Output resistance of a cascode: inferring the device parameters from step responses

1. The circuit and its response

A cascode current source consists of two n-channel transistors in series. The lower one, M1, has its source at ground and its drain at an internal node X. The upper one, M2, has its source at X and its drain at the output terminal. Both are taken to be fully depleted silicon-on-insulator transistors, each with a front gate and with a back gate under the buried oxide that serves as the body terminal. The problem is to find the transconductances and output resistances of both devices, and the output resistance of the stack, from the responses to small voltage steps at the terminals.

The model rests on the following premises. The drain current of each device is a function of its terminal voltages at fixed temperature, and readings are taken in the steady state. No current flows into a gate, a back gate or the voltmeter at X, so the two devices carry the same current. The back gates are held at fixed potentials. All steps start from one operating point, with both devices in saturation, and the currents are linearised about that point. There the transconductance is gm = ∂ID/∂VGS, the body transconductance is gmb = ∂ID/∂VBS and the output resistance is ro = (∂ID/∂VDS)⁻¹, each derivative being taken with the other two voltages fixed. Both gm and ro are positive and finite. The body effect is neglected, gmb2 = 0, but the symbol gmb2 is carried through the derivation so that this premise can be tested against the data.

Let vg1, vg2, vo and vx be the changes of the potentials of the lower gate, the upper gate, the output and the node X. Let i be the change of the current flowing into the output terminal. The source of M1 does not move, so its body transconductance does not enter:

i = gm1 vg1 + vx/ro1.   (1)

The source of M2 moves by vx. Its gate–source voltage therefore changes by vg2 − vx, its body–source voltage by −vx and its drain–source voltage by vo − vx:

i = gm2 (vg2 − vx) − gmb2 vx + (vo − vx)/ro2.   (2)

Define the intrinsic gain of the upper device, A = gm2 ro2, and the factor B = 1 + (gm2 + gmb2) ro2. Multiplied by ro2, Eq. (2) reads ro2 i = vo + A vg2 − B vx. Equation (1) gives vx = ro1 (i − gm1 vg1). Eliminating first vx and then i, we find

Rout i = vo + A vg2 + B gm1 ro1 vg1,   (3)

Rout vx = ro1 (vo + A vg2 − gm1 ro2 vg1),   (4)

where

Rout = ro2 + B ro1 = ro1 + ro2 + (gm2 + gmb2) ro1 ro2.   (5)

With both gates fixed, Eq. (3) gives vo/i = Rout, so Rout is the output resistance of the cascode. Without body effect B = 1 + A, and

Rout = ro1 + ro2 + A ro1.   (6)

The last term arises as follows. With the gates fixed, an extra current i raises X by ro1 i. This lowers the gate–source voltage of M2 by the same amount and reduces its transconductance current by gm2 ro1 i. The resistance ro2 must then carry i + gm2 ro1 i, which takes a voltage (ro2 + A ro1) i. Adding the voltage at X gives Eq. (6): the intrinsic gain of the upper device multiplies the output resistance of the lower one.

2. The data and their errors

The data consist of three runs. In each run one of the three terminals is stepped while the other two are held, and i and vx are read. The readings were made for the exercise and are rounded to three figures.

Run | Terminal stepped | Step (mV) | i (nA) | vx (mV)
1 | output | 100 | 11.7 | 3.03
2 | upper gate | 10 | 36.4 | 9.60
3 | lower gate | 2 | 295 | −1.62

Dividing the readings of run n by its step gives a conductance Gₙ from i and a voltage ratio kₙ from vx. By Eqs. (3) and (4) the model predicts

G₁ = 1/Rout,   k₁ = ro1/Rout,   (7a)

G₂ = A/Rout,   k₂ = A ro1/Rout,   (7b)

G₃ = B gm1 ro1/Rout,   k₃ = −gm1 ro1 ro2/Rout.   (7c)

The table gives G₁ = 0.117 µS, G₂ = 3.64 µS and G₃ = 147.5 µS, with k₁ = 0.0303, k₂ = 0.960 and k₃ = −0.810. These six numbers are to determine the four unknowns gm1, ro1, gm2 and ro2.

Let y₁, …, y₆ be the natural logarithms of G₁, k₁, G₂, k₂, G₃ and −k₃, in that order and in fixed units. The steps are taken to be free of error. Each yₙ has an error eₙ, which to first order is the relative error of the reading and includes its rounding. The eₙ are independent, with zero mean and a common standard deviation ε = 0.01.

Errors are propagated to first order in the vector e = (e₁, …, e₆). Any positive estimate θ formed from the data then has a sensitivity vector w(θ), with components ∂ ln θ/∂yₙ. Because the eₙ are independent and have equal variances,

δ ln θ = w(θ)·e,   cov(ln θ, ln θ′) = ε² w(θ)·w(θ′).   (8)

The relative standard deviation of θ is thus ε times the length of w(θ). Every figure after a ± sign below is one standard deviation.

3. What the first two runs determine

Run 1 gives Rout = 1/G₁ and ro1 = k₁/G₁. About the upper device it gives, through Eq. (6), the single relation ro2 (1 + gm2 ro1) = Rout − ro1. Every pair gm2, ro2 on this curve reproduces run 1, so a further run is needed to separate them.

Runs 1 and 2 together supply four numbers that depend on three quantities, Rout, ro1 and A. Equations (7a) and (7b) require G₁k₂ = k₁G₂, so the residual

D = ln[G₁k₂/(k₁G₂)] = y₁ − y₂ − y₃ + y₄   (9)

vanishes for error-free data. Its error is wD·e with wD = (1, −1, −1, 1, 0, 0), and its standard deviation is 2ε. The data give D = 0.018 ± 0.020, within one standard deviation of zero.

Conversely, any four values y₁, …, y₄ with D = 0 correspond to one triple Rout, ro1, A. The least-squares fit is therefore the orthogonal projection of the data onto the hyperplane D = 0, which subtracts (D/4)(1, −1, −1, 1) from (y₁, y₂, y₃, y₄). In the projected values, ln Rout is −y₁, ln ro1 is y₂ − y₁ and ln A is y₃ − y₁. In terms of the original data,

ro1 = √[k₁k₂/(G₁G₂)],   A = √[G₂k₂/(G₁k₁)],   Rout = exp(D/4)/G₁.   (10)

The estimate of ro1 is the geometric mean of the ratios vx/i of the two runs. The estimate of A is the geometric mean of G₂/G₁ and k₂/k₁, each of which compares the effect of the upper gate with that of the output. Taking logarithms in Eq. (10) gives the sensitivity vectors

w(ro1) = ½ (−1, 1, −1, 1, 0, 0),
w(A) = ½ (−1, −1, 1, 1, 0, 0),
w(Rout) = ¼ (−3, −1, −1, 1, 0, 0).   (11)

Their scalar products are

w(ro1)·w(ro1) = w(A)·w(A) = 1,   w(Rout)·w(Rout) = ¾,
w(ro1)·w(A) = 0,   w(Rout)·w(ro1) = w(Rout)·w(A) = ½.   (12)

Hence ro1 and A are uncorrelated and each has the relative error ε, while Rout has the relative error (√3/2)ε. The values are

ro1 = 261.3 ± 2.6 kΩ,
A = 31.40 ± 0.31,
Rout = 8.59 ± 0.07 MΩ.

4. Why Eq. (6) gives a poor value of ro2

With Rout, ro1 and A known, Eq. (6) can be solved for the remaining resistance:

ro2 = Rout − (1 + A) ro1.   (13)

The subtracted term is 8.47 MΩ, and the difference is 1.4 % of Rout. The variation of Eq. (13) is

δro2 = Rout δ ln Rout − (1 + A) ro1 δ ln ro1 − A ro1 δ ln A.

Introduce the fractions p = ro1/Rout and q = A ro1/Rout, which here are 0.0304 and 0.956. Then

δro2 = Rout [w(Rout) − (p + q) w(ro1) − q w(A)]·e.

By Eq. (12) the squared length of the vector in brackets is ¾ + (p + q)² + q² − (p + q) − q. Completing the squares gives the standard deviation

σ(ro2) = ε Rout √[¼ + (p + q − ½)² + (q − ½)²].   (14)

The root is at least ½, so the absolute error of ro2 is at least εRout/2: it is set by the resistance of the whole stack. Since Rout/ro2 = 1 + ro1/ro2 + gm2 ro1, the relative error of ro2 exceeds ε gm2 ro1/2. The product gm2 ro1 that raises Rout above ro2 also magnifies the errors when ro2 is recovered from Rout.

For the present data, Eqs. (13) and (14) give ro2 = 120 ± 72 kΩ. As ro2 runs over this interval, gm2 = A/ro2 runs from 160 to 650 µS. An interval of two standard deviations includes ro2 = 0, so at that level the first two runs set no upper limit on gm2, although they fix the product gm2 ro2 to 1 %.

5. The third run separates gm2 from ro2

In run 3 the gate and drain of M2 are held, and M1 drives a current through its source. Equation (2) reduces to ro2 i = −B vx. The ratio of the two readings therefore measures the resistance seen looking into the source of M2,

rs = −k₃/G₃ = ro2/B,   (15)

whatever the parameters of M1. Its sensitivity vector is w(rs) = (0, 0, 0, 0, −1, 1), which has squared length 2 and is orthogonal to the three vectors of Eq. (11). The data give rs = 5.49 ± 0.08 kΩ.

Equation (1), applied to the same run, gives G₃ = gm1 + k₃/ro1. With B = 1 + A, the three remaining parameters are

ro2 = (1 + A) rs,   gm2 = A/[(1 + A) rs],   gm1 = G₃ (1 + rs/ro1).   (16)

None of these formulas contains a difference. To differentiate them, define

a = A/(1 + A),   b = rs/(ro1 + rs).

Both lie between 0 and 1; here a = 0.969 and b = 0.0206. Since δ ln(1 + A) = a δ ln A and δ ln(1 + rs/ro1) = b (δ ln rs − δ ln ro1), the sensitivity vectors are

w(ro2) = a w(A) + w(rs),
w(gm2) = (1 − a) w(A) − w(rs),
w(gm1) = (0, 0, 0, 0, 1 − b, b) − b w(ro1).   (17)

Their squared lengths are a² + 2, (1 − a)² + 2 and (1 − b)² + 2b². Each is less than 3, so all three relative errors are below √3 ε, however large the intrinsic gain. Numerically,

ro2 = 177.9 ± 3.0 kΩ,
gm2 = 176.5 ± 2.5 µS,
gm1 = 150.6 ± 1.5 µS.

This ro2 lies within the error interval of the value from Eq. (13), and its standard deviation is smaller by a factor of 23.

Replacing the subtraction in Eq. (13) by the product in Eq. (16) matters more as the gain rises. The figure shows the relative standard deviation of ro2 for both routes, from Eqs. (14) and (17), as gm2 is varied with ro1 = 261.3 kΩ, ro2 = 177.9 kΩ and ε = 0.01 held fixed; the present data lie at gm2 ro1 = 46. The error of the subtraction stays above ε gm2 ro1/2 and grows in proportion to gm2 ro1 at high gain, whereas that of the product levels off below √3 ε = 1.7 %.

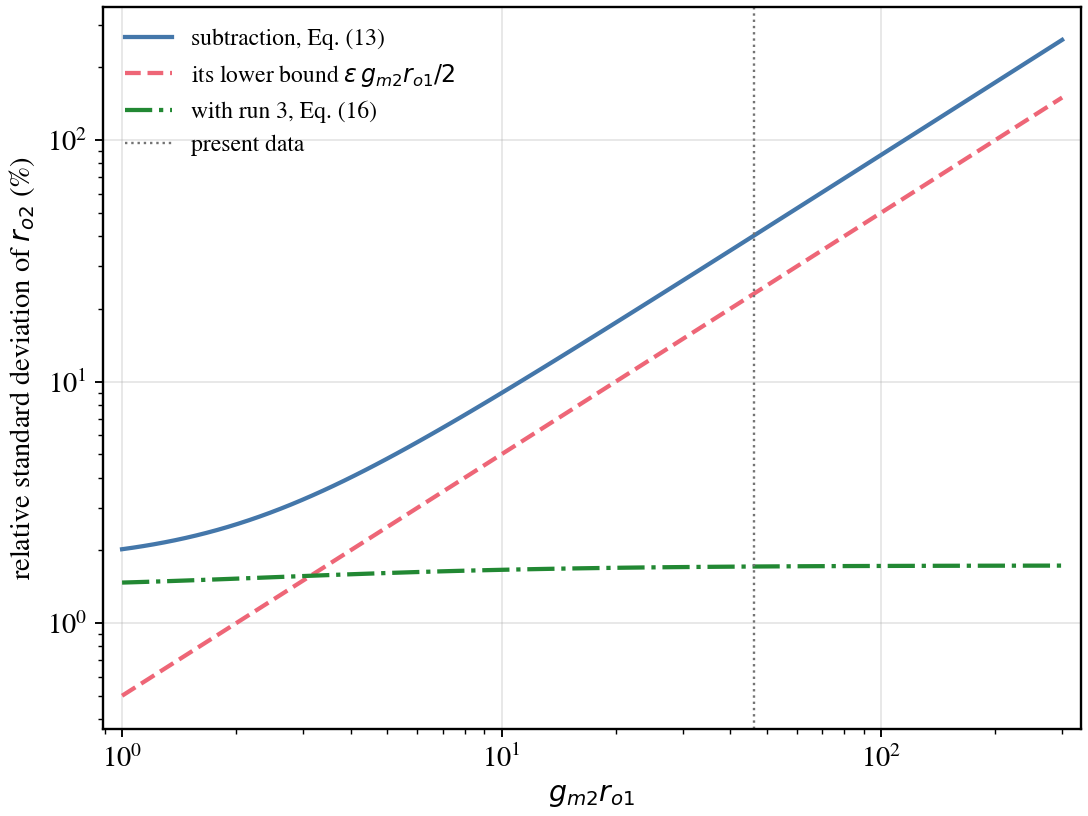

The errors of gm2 and ro2 are correlated, because rs enters them with opposite powers. From Eq. (17), w(gm2)·w(ro2) = a(1 − a) − 2, and division by the lengths of the two vectors gives a correlation coefficient of -0.81. In the product gm2 ro2 the error of rs cancels, leaving the relative error ε of A. Adding the two relative errors in quadrature would instead assign 2.2 % to the product, so the covariance has to be kept when these parameters are inserted in Eq. (6).

6. Testing the cascode formula and the body effect

The parameters of Eq. (16) were found without Eq. (6), which is therefore available as a test. Inserting them on its right-hand side gives

R′ = ro1 + ro2 + A ro1 = (1 + A)(ro1 + rs) = 8.64 MΩ.

This is to be compared with the Rout of Eq. (10). The two share data, so we propagate the errors through their ratio, and define a second residual

c = ln(R′/Rout) = ln(1 + A) + ln(ro1 + rs) − ln Rout.   (18)

Its error is wc·e, with

wc = a w(A) + (1 − b) w(ro1) + b w(rs) − w(Rout).

By Eq. (12) the squared length is a² + (1 − b)² + 2b² + ¾ − a − (1 − b), that is,

wc·wc = ¼ + (a − ½)² + (½ − b)² + 2b².   (19)

The data give c = 0.0068 ± 0.0084. Equation (6) is satisfied within one standard deviation.

The same data reject the shortened formula Rout = A ro1. That formula requires ln q = 0. The sensitivity vector of q is w(A) + w(ro1) − w(Rout) = ¼ (−1, 1, 1, 3, 0, 0), of squared length ¾. The result ln q = -0.0454 ± 0.0087 lies 5.2 standard deviations from zero, so the readings resolve the contribution of ro1 + ro2.

Now allow a body effect, with η = gmb2/gm2. Equations (7) and (15) were derived for any gmb2, so the estimates of Rout, ro1, A and rs keep their meaning. Equation (5) becomes Rout = B (ro1 + rs), with B = 1 + A + ηA = (1 + A)(1 + aη). For error-free data Eq. (18) then gives c = −ln(1 + aη), or

η = [exp(−c) − 1]/a.   (20)

To first order about η = 0, the standard deviation of η is that of c divided by a. We find η = -0.0070 ± 0.0086, which is compatible with the premise gmb2 = 0. The estimate plus two standard deviations is η = 0.010.

A body effect that is present but ignored affects the two routes to ro2 differently. By Eq. (5), the subtraction in Eq. (13) returns ro2 (1 + η gm2 ro1). By Eq. (15), the product in Eq. (16) returns ro2/(1 + aη). With gm2 ro1 = 46 and η = 0.010, the first is too high by 48 %, while the second is too low by 1 %. The factor gm2 ro1 magnifies this error of the model as it does the errors of the readings.

7. The best estimates from all six readings

Return to gmb2 = 0. Six data and four parameters leave two independent constraints, D = 0 and c = 0. The measured values of D and c are then combinations of the errors alone, and they can be used to remove part of the error of each estimate.

Any other estimate of ln θ that is correct for error-free data differs from ours by a quantity that vanishes when both constraints hold. To first order that quantity is a linear combination of D and c. The vector wD is orthogonal to wc and to every vector in Eqs. (11) and (17), so adding a multiple of D increases the variance. Subtracting λc gives the variance ε² |w(θ) − λwc|², which is least for λ = w(θ)·wc/(wc·wc). The adjusted estimate θ* and its variance are therefore

ln θ* = ln θ − c (w·wc)/(wc·wc),
var(ln θ*) = ε² [w·w − (w·wc)²/(wc·wc)],   (21)

where w stands for w(θ). The errors are uncorrelated and have equal variances, so by the Gauss–Markov theorem this is the least-squares solution of the linearised problem with all six readings.

The scalar products follow from Eqs. (12) and (17) and the expression for wc. They are listed with the resulting estimates.

θ | w·w | w·wc | θ*
gm1 | (1 − b)² + 2b² | −3b(½ − b) | 150.6 ± 1.5 µS
ro1 | 1 | ½ − b | 260.1 ± 2.1 kΩ
gm2 | (1 − a)² + 2 | (1 − a)(a − ½) − 2b | 176.5 ± 2.5 µS
ro2 | a² + 2 | a(a − ½) + 2b | 177.1 ± 2.8 kΩ
A | 1 | a − ½ | 31.25 ± 0.26
Rout | ¾ | ½(a − b) − ¼ | 8.57 ± 0.07 MΩ

Since wD and wc are orthogonal, the minimum sum of squared residuals, in units of ε², is the sum of two separate terms:

χ² = D²/(4ε²) + c²/(ε² wc·wc) = 1.5.

Each term has expectation 1, so the expectation of χ² under the model is 2.

The readings were made from an assumed model with gm1 = 150 µS, ro1 = 260 kΩ, gm2 = 175 µS, ro2 = 180 kΩ and no body effect, each reading being displaced from its model value by a relative amount of less than 2ε. For that model A = 31.5 and Rout = 8.63 MΩ. All six adjusted estimates lie within two standard deviations of these values.

The adjusted estimates satisfy Eq. (6) to first order in the adjustment. Of the inferred output resistance, the term A ro1 supplies 94.9 %, the term ro1 supplies 3.0 % and the term ro2 supplies 2.1 %. The upper device of this model source, with an intrinsic gain of 31.3, raises the output resistance above that of the lower device by the factor Rout/ro1 = 1 + A + ro2/ro1 = 32.9.